## Office hours: when does a self-consistent crystal become unstable?

**Student:** The self-consistent harmonic approximation (SCHA) gives me a force-constant matrix $\Phi$. I would read a structural instability from a negative eigenvalue of $\Phi$.

**Lecturer:** You can't find one there. Let me state the premises, and you will see why.

The nuclei have positions $r_a$, a positive mass matrix $M$ and a smooth potential $V(r)$ whose Gaussian averages and their derivatives exist. Rigid translations are removed. The trial density is the thermal state of

$$H_{R,\Phi}=K+\tfrac12\sum_{ab}u_a\Phi_{ab}u_b,\qquad u=r-R,$$

where $K$ is the kinetic energy, $R$ is the centroid and $\Phi$ is symmetric. A normalisable thermal state requires $\Phi$ to be positive definite. Its positivity is therefore built into the trial family and says nothing about the stability of $R$.

**Student:** Then what does tell me about stability?

**Lecturer:** The curvature of the free energy as a function of the centroid. The Gibbs–Bogoliubov inequality bounds the true free energy from above by

$$\mathcal F(R,\Phi)=F_\Phi+\Big\langle V-\tfrac12 u\Phi u\Big\rangle
=F_\Phi-\tfrac12\Phi:\Psi+\langle V\rangle .$$

Here $F_\Phi$ is the harmonic free energy, $\Psi_{ab}=\langle u_au_b\rangle$, and a colon sums over ordered pairs of indices. We define $F(R)=\min_\Phi\mathcal F(R,\Phi)$ and assume that this minimum is nondegenerate. The matrix we want is $\mathcal H_{ab}=\partial^2F/\partial R_a\partial R_b$.

### Two rules for Gaussian averages

**Student:** The average depends on $R$ directly and also through $\Psi$. How do you differentiate it?

**Lecturer:** A shift of the centroid shifts the argument, so $\partial\langle f\rangle/\partial R_a=\langle\partial_af\rangle$ at fixed $\Psi$. For the width, expand $f$ in plane waves. Each one averages to

$$\langle e^{ik\cdot r}\rangle=e^{ik\cdot R}\,e^{-\frac12 k\Psi k}.$$

A change $d\Psi$ multiplies this by $-\tfrac12\sum_{cd}k_ck_d\,d\Psi_{cd}$, and $-k_ck_d$ is what $\partial_c\partial_d$ produces. Hence

$$d\langle f\rangle=\tfrac12\sum_{cd}\langle\partial_c\partial_df\rangle\,d\Psi_{cd}\qquad(R\text{ fixed}).$$

### How the width responds to the force constants

**Student:** But you vary $\Phi$, not $\Psi$.

**Lecturer:** So we need the map between them. For one oscillator of mass $m$ and frequency $\omega$, the pole expansion of the hyperbolic cotangent gives

$$\frac{\hbar}{2m\omega}\coth\frac{\hbar\omega}{2k_BT}
=\frac{k_BT}{m}\sum_{n=-\infty}^{\infty}\frac1{\omega^2+\Omega_n^2},\qquad
\Omega_n=\frac{2\pi nk_BT}{\hbar}.$$

Diagonalising the mass-weighted matrix $M^{-1/2}\Phi M^{-1/2}$ and transforming back yields

$$\Psi=k_BT\sum_nG_n,\qquad G_n=(\Phi+\Omega_n^2M)^{-1}.$$

Since $dG_n=-G_n\,d\Phi\,G_n$, we can write $d\Psi=2L(0):d\Phi$ with

$$L(0):X=-\frac{k_BT}{2}\sum_nG_nXG_n .$$

The argument $0$ means zero external frequency: both factors $G_n$ carry the same $\Omega_n$. In mass-weighted normal modes $\mu,\nu$, the factor multiplying $X_{\mu\nu}$ is

$$L_{\mu\nu}=-\frac{k_BT}{2}\sum_n\frac{1}{(\omega_\mu^2+\Omega_n^2)(\omega_\nu^2+\Omega_n^2)} .$$

**Student:** Is $L(0)$ negative as an operator, or merely in its diagonal entries?

**Lecturer:** As an operator on symmetric matrices. For symmetric $X\neq0$,

$$X:L(0):X=-\frac{k_BT}{2}\sum_n\mathrm{tr}\Big[\big(G_n^{1/2}XG_n^{1/2}\big)^2\Big]<0,$$

because each bracket is the square of a nonzero symmetric matrix. So $L(0)$ is negative definite and invertible on this space. I write $L$ for it from now on.

### The self-consistency condition

**Student:** Now minimise over $\Phi$.

**Lecturer:** The derivative of a thermal free energy is the average derivative of its Hamiltonian, so $dF_\Phi=\tfrac12\Psi:d\Phi$. At fixed $R$,

$$\begin{aligned}
d\mathcal F&=\tfrac12\Psi:d\Phi-\tfrac12(\Psi:d\Phi+\Phi:d\Psi)+\tfrac12\langle\partial^2V\rangle:d\Psi\\
&=\tfrac12\big(\langle\partial^2V\rangle-\Phi\big):d\Psi .
\end{aligned}$$

Since $L$ is invertible, $d\Psi$ can be any symmetric matrix, and stationarity requires

$$\Phi_{ab}=\langle\partial_a\partial_bV\rangle .$$

**Student:** That is an averaged second derivative of $V$. Surely it equals the second derivative of $F$.

**Lecturer:** It would if the width stayed fixed when $R$ moved. The first derivative is indeed simple: $\mathcal F$ is stationary in $\Phi$, so

$$\frac{\partial F}{\partial R_a}=\langle\partial_aV\rangle .$$

The second derivative must follow the change of $\Psi$ along the self-consistent solution.

### The Hessian

**Lecturer:** Define the averaged tensors

$$\Phi^{(3)}_{abc}=\langle\partial_a\partial_b\partial_cV\rangle,\qquad
\Phi^{(4)}_{abcd}=\langle\partial_a\partial_b\partial_c\partial_dV\rangle .$$

Apply both Gaussian rules to the gradient:

$$\mathcal H_{ab}=\Phi_{ab}+\tfrac12\sum_{cd}\Phi^{(3)}_{acd}\frac{d\Psi_{cd}}{dR_b}
=\Phi_{ab}+\Big[\Phi^{(3)}:L:\frac{d\Phi}{dR}\Big]_{ab}.$$

Apply them also to the self-consistency condition:

$$\frac{d\Phi}{dR}=\Phi^{(3)}+\tfrac12\Phi^{(4)}:\frac{d\Psi}{dR}
=\Phi^{(3)}+\Phi^{(4)}:L:\frac{d\Phi}{dR}.$$

**Student:** So you move the last term to the left and divide. Why may you divide?

**Lecturer:** Because the minimum over $\Phi$ is nondegenerate. Differentiate $d\mathcal F$ once more at the stationary point and use $d\Phi=\tfrac12L^{-1}:d\Psi$:

$$d^2\mathcal F=\tfrac14\,d\Psi:\mathcal K:d\Psi,\qquad \mathcal K=\Phi^{(4)}-L^{-1}.$$

A nondegenerate minimum means that $\mathcal K$ is positive definite. Then $1-\Phi^{(4)}:L=-\mathcal K:L$ is a product of invertible operators. We obtain

$$\boxed{\;\frac{\partial^2F}{\partial R\,\partial R}
=\Phi+\Phi^{(3)}:L(0):\big[1-\Phi^{(4)}:L(0)\big]^{-1}:\Phi^{(3)}\;}$$

**Student:** What sign does the correction have? The inverse could spoil the sign of $L$.

**Lecturer:** Insert the factorisation: $L:[-\mathcal K:L]^{-1}=-\mathcal K^{-1}$. Therefore

$$\mathcal H=\Phi-\Phi^{(3)}:\mathcal K^{-1}:\Phi^{(3)} .$$

The subtracted matrix is positive semidefinite. The relaxation of the width can lower the curvature and cannot raise it. Thus $\mathcal H$ can acquire a negative eigenvalue while $\Phi$ stays positive definite.

**Student:** And if I drop $\Phi^{(4)}$?

**Lecturer:** Dropping it inside the bracket leaves the static bubble,

$$\mathcal H_{\rm bubble}=\Phi+\Phi^{(3)}:L(0):\Phi^{(3)} .$$

The quartic part of $V$ still enters $\Phi$ through the self-consistent average.

### From a zero eigenvalue to a transition

**Student:** Does a zero eigenvalue prove that the transition is second order?

**Lecturer:** It marks the loss of local stability. For the order we need one more condition. Let $X$ be the amplitude along the softening eigenvector at a symmetric structure, with symmetry $X\to-X$ and all other eigenvalues positive. Minimising over the other centroids gives

$$F(X)=F(0)+\tfrac12\lambda X^2+\tfrac14\kappa X^4+O(X^6).$$

If $\kappa>0$ and $\lambda$ passes through zero to negative values, new minima appear at $X^2=-\lambda/\kappa$ to leading order. They leave $X=0$ continuously, which is a second-order displacive instability. If $\kappa<0$, no such minima grow continuously out of $X=0$ on the unstable side.

### A charge-density-wave temperature

**Student:** Show me a temperature. I had TiSe$_2$ in mind.

**Lecturer:** We take a model of a charge-density-wave distortion, posed with TiSe$_2$ in mind. Its form and all its parameters are assumed, so the result is the model's and not a property of TiSe$_2$. One amplitude $x$ couples to $N$ identical pairs of partner modes $u_j,v_j$:

$$\begin{aligned}
V={}&-\tfrac12Ax^2+\tfrac1{24}bx^4+\sum_{j=1}^N\Big[\tfrac12B(u_j^2+v_j^2)+\tfrac12gx(u_j^2-v_j^2)\\
&+\tfrac14dx^2(u_j^2+v_j^2)+\tfrac1{24}c(u_j^4+v_j^4)\Big].
\end{aligned}$$

The assumed values are:

| Parameter | Value |
|---|---|
| $A$ | 0.64 eV/Å² |
| $B$ | 4 eV/Å² |
| $g$ | 5 eV/Å³ |
| $d$ | 12 eV/Å⁴ |
| $c$ | 200 eV/Å⁴ |
| $b$ | 5 eV/Å⁴ |
| $N$ | 20 |

**Student:** The bare curvature along $x$ is negative. Can the trial state still exist?

**Lecturer:** Yes, because $\Phi$ contains averages. Treat the nuclei classically: as $\hbar\to0$ the terms with $n\neq0$ vanish, so $\Psi=\tau\Phi^{-1}$ with $\tau=k_BT$. At the symmetric point all centroids are zero, $\Phi$ is diagonal, and $\Psi_u=\Psi_v$. Self-consistency reads

$$\Phi_x=-A+\tfrac12b\Psi_x+Nd\Psi_u,\qquad
\Phi_u=B+\tfrac12d\Psi_x+\tfrac12c\Psi_u .$$

The third-order entries that act on $x$ are $\Phi^{(3)}_{xuu}=g$ and $\Phi^{(3)}_{xvv}=-g$. In this antisymmetric combination the coupling $d$ to the pair $xx$ cancels, and $\Phi^{(4)}$ acts as the number $c$. With $L_{uu}=-\tau/(2\Phi_u^2)$,

$$\mathcal H_{xx}=\Phi_x+\frac{2Ng^2L_{uu}}{1-cL_{uu}}
=\Phi_x-\frac{2Ng^2\tau}{2\Phi_u^2+c\tau}.$$

**Student:** Now you have to set this to zero while $\Phi_x$ and $\Phi_u$ also depend on temperature.

**Lecturer:** Use $p=\Phi_u$ as the unknown. The condition $\mathcal H_{xx}=0$ with $\Phi_x=\tau/\Psi_x$ gives $2Ng^2\Psi_x=2p^2+c\tau$. The equation for $\Phi_u$ gives $c\tau=2p(p-B-\tfrac12d\Psi_x)$. Eliminating $c\tau$,

$$\Psi_x=\frac{2p(2p-B)}{2Ng^2+dp},\qquad
\tau=\frac{2p}{c}\Big(p-B-\tfrac12d\Psi_x\Big).$$

The remaining equation fixes $p$:

$$\frac{\tau}{\Psi_x}=-A+\tfrac12b\Psi_x+\frac{Nd\tau}{p}.$$

Its numerical root is $p=$ 4.65 eV/Å², and the model's instability temperature is

**$T_c=$ 201 K.**

The curvatures along $x$, in eV/Å², are:

| $T$ (K) | $\Phi_x$ | Bubble | Full $\mathcal H_{xx}$ |
|---|---|---|---|
| 150 | 0.191 | −0.103 | −0.0870 |
| 201 | 0.370 | −0.0296 | 0 |
| 250 | 0.559 | 0.0691 | 0.113 |

At the lowest temperature $\Phi_x$ is positive and $\mathcal H_{xx}$ is negative. At $T_c$ the bubble is already negative: without $c$ in the denominator, the subtraction is too large.

Temperature $T$ is varied in the plot of these three curvatures, with the centroids at the symmetric point and all model parameters held at their assumed values. $\Phi_x$ stays positive throughout, while the full $\mathcal H_{xx}$ changes sign at $T_c=$ 201 K. The bubble lies below the full result and reaches zero at a higher temperature, so it would overestimate the instability temperature.

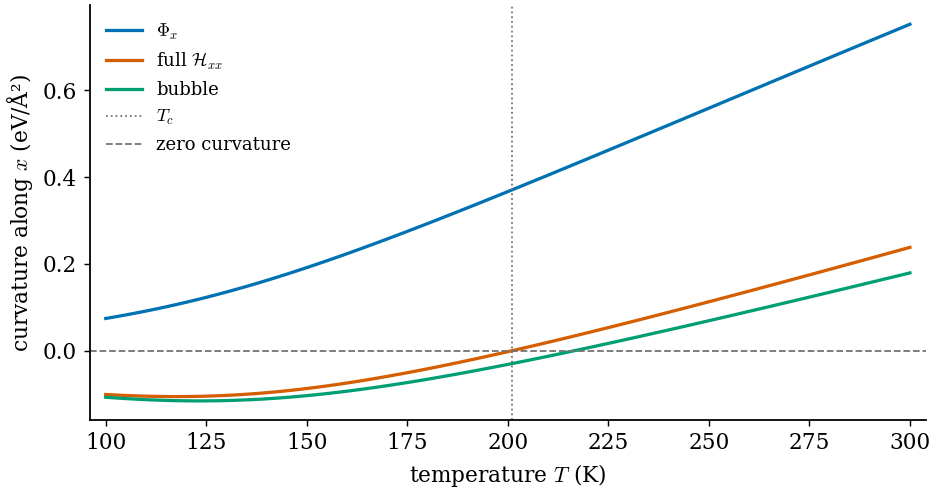

**Student:** How do I know the width response was counted correctly?

**Lecturer:** Displace the centroid and solve self-consistency again. By parity the centroids of $u_j$ and $v_j$ can stay at zero, and the force average is

$$\begin{aligned}
\frac{dF}{dX}={}&-AX+\frac b6(X^3+3X\Psi_x)\\
&+\frac N2\big[g(\Psi_u-\Psi_v)+dX(\Psi_u+\Psi_v)\big].
\end{aligned}$$

The widths here obey

$$\begin{aligned}
\Phi_x&=-A+\tfrac12b(X^2+\Psi_x)+\tfrac12Nd(\Psi_u+\Psi_v),\\
\Phi_{u,v}&=B\pm gX+\tfrac12d(X^2+\Psi_x)+\tfrac12c\Psi_{u,v}.
\end{aligned}$$

At 250 K and $X=$ 0.002 Å, the ratio $(dF/dX)/X$ is 0.113 eV/Å², in agreement with the last row of the table.

**Student:** And the order of the transition? You made me ask for $\kappa$.

**Lecturer:** At $T_c$ the linear term vanishes, so $(dF/dX)/X^3$ tends to $\kappa$. It is 0.578 eV/Å⁴ at $X=$ 0.05 Å and 0.590 eV/Å⁴ at $X=$ 0.1 Å, which gives a positive estimate of $\kappa$.

Two conditions remain. The partner centroids have the curvature

$$\mathcal H_{uu}=\Phi_u-\frac{g^2\Psi_x}{\Phi_u+d\Psi_x},$$

which is 4.43 eV/Å² at $T_c$, and the same holds for $v$. The operator $\mathcal K$ is positive on the mixed pairs because $d$ and $-L^{-1}$ are positive there, and likewise on the differences of partner widths because $c>0$. In the remaining block, which couples $xx$ to the uniform change of all partner widths, the diagonal entries are positive and the determinant condition is

$$\Big(b+\frac{2\Phi_x^2}{\tau}\Big)\Big(c+\frac{2\Phi_u^2}{\tau}\Big)>2Nd^2 .$$

It holds at all three temperatures in the table. The distortion therefore grows continuously from $X=0$ as the model is cooled through $T_c$, while $\Phi_x$ at $T_c$ is still 0.370 eV/Å².